# Size of the norm deficit in plane-wave unfolding weights

We unfolded the four lowest states of a one-dimensional, four-cell model crystal, calculated with the projector augmented-wave (PAW) method. A cosine potential of amplitude 0.1 hartree mixes the wave vectors $k_j$, while the atoms stay on their periodic sites. The plane-wave weight $w_j$ counts only the smooth part of a state; the true weight $W_j$ includes its full structure near the nuclei. The dominant effect is the distance of the scaled symbols from the grey line: nearly half of each weight is missing. The unscaled weights at one $k_j$ differ strongly between states, yet their scaled values almost coincide.

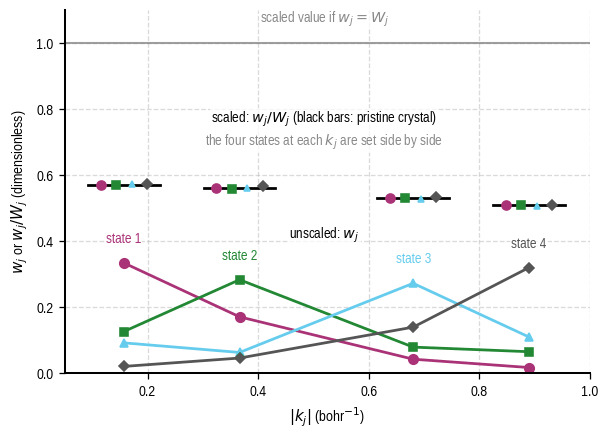

**Figure 1.** Unfolding weights against $|k_j|$. Connected symbols: plane-wave weights $w_j$ of states 1–4, in order of energy; lines guide the eye. Upper symbols: $w_j/W_j$, with $W_j$ from an all-electron calculation, offset horizontally for clarity. Black bars: the same ratio in the crystal without the cosine potential. Grey line: no missing norm.

The second scale is the descent of the black bars, about a tenth of their height across the range. It limits the common repair of dividing each $w_j$ by the state's total. For state 4 the total is 0.52, close to the bar at the largest $|k_j|$, where most of its weight lies. At the smallest $|k_j|$, its scaled diamond divided by 0.52 gives 1.10: the repaired weight is 10% too large, although the absolute error is only 0.003.

The third scale, the offset of symbols from their bars, is about 1% at most. Mixing within the lowest band alone would put every symbol exactly on its bar, so the offsets reflect admixed higher bands. Here, dividing $w_j$ by the bar at the same $k_j$ therefore recovers $W_j$ to about 1%. The bar heights themselves are specific to this model and its PAW dataset.